Dear colleague,

An unsealed cylindrical pore of radius $r=$ 2 nm with hydroxylated walls is exposed to trimethylaluminium at 10 Pa and 450 K for 0.01 s. The wall takes up an assumed $K=$ 4 molecules per nm² at saturation. How does the coated depth $x$ respond if one condition is changed at a time?

1. Half of the reactive sites are removed, so that $K$ is halved.
2. The exposure time $t$ is made four times as long.
3. The radius is halved.
4. The temperature is raised to 550 K at the same pressure and the same $K$.

**The model.** The precursor consists of point-like monomers of mass $m=$ 72.1 amu that collide with the walls alone. Free sites react with unit probability, and I treat the reaction front as a fully absorbing cross-section at depth $x$. Coated wall reflects diffusely. The pore is longer than $x$, the film leaves $r$ unchanged, and gas stored in the pore is left out of the balance.

The impinging flux is $J=p/\sqrt{2\pi mk_BT}$. Let $\phi$ be the net flux per pore cross-section, $n$ the gas density just inside the mouth and $\bar v$ the mean speed. The mouth and the coated section, with Knudsen diffusivity $\tfrac23 r\bar v$, carry the same flux:

$$\phi=J-\frac{n\bar v}{4}=\frac{2r\bar v}{3}\,\frac{n}{x}\quad\Rightarrow\quad \phi=\frac{J}{1+3x/(8r)} .$$

Each arriving molecule occupies a site, so $\pi r^2\phi\,dt=2\pi rK\,dx$. Integration from $x=0$ at $t=0$ gives

$$\theta\equiv\frac{Jt}{K}=\frac{2x}{r}+\frac{3x^2}{8r^2},\qquad x=\frac{8r}{3}\,(s-1),\quad s=\sqrt{1+\tfrac38\theta}.$$

**Prediction by reasoning.** The mouth term alone would give $x\propto\theta$, and the Knudsen term alone $x\propto\sqrt\theta$. Together they give

$$\frac{d\ln x}{d\ln\theta}=\frac12\left(1+\frac1s\right),$$

which lies between ½ and 1. Hence:

1. Halving $K$ doubles $\theta$. The depth grows by a factor between $\sqrt2$ and 2.
2. Four times the exposure time gives four times $\theta$. The depth grows by a factor between 2 and 4.
3. The radius does not enter $\theta$, so $x/r$ stays fixed and the depth halves. The narrower pore has less wall to coat per unit depth, but its cross-section shrinks faster.
4. Heating at fixed pressure lowers the flux, since $J\propto T^{-1/2}$. The depth falls, by a factor between $(T/T')^{1/2}$ and $(T/T')^{1/4}$, where $T'$ is the new temperature. These bounds are 0.905 and 0.951.

**Calculation.** The starting conditions give $\theta=$ 366 and $x=$ 57.3 nm. The local exponent is 0.543.

The coated depth follows the mouth term at small $\theta$ and bends over towards the Knudsen term at large $\theta$; the starting conditions, marked at $\theta=$ 366, lie well on the Knudsen side. Plotted is $x/r$ against $\theta$, together with the result of each term alone; in these variables the curves are the same for every $r$, $K$, $t$ and $T$.

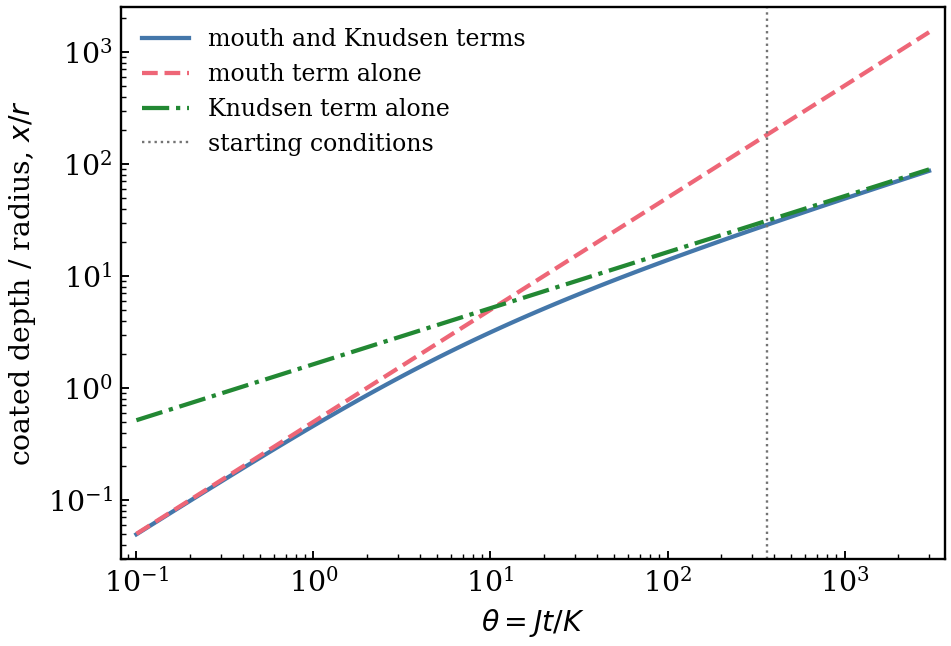

| Change | New depth (nm) | New depth / old depth |
|---|---|---|
| $K$ halved | 83.2 | 1.45 |
| $t$ four times as long | 120 | 2.09 |
| $r$ halved | 28.7 | 0.500 |
| $T$ raised to 550 K | 54.3 | 0.947 |

All four signs and sizes agree with the predictions. The depths in nanometres rest on the assumed $K$ and belong to the model. The factor for the halved radius does not depend on $K$.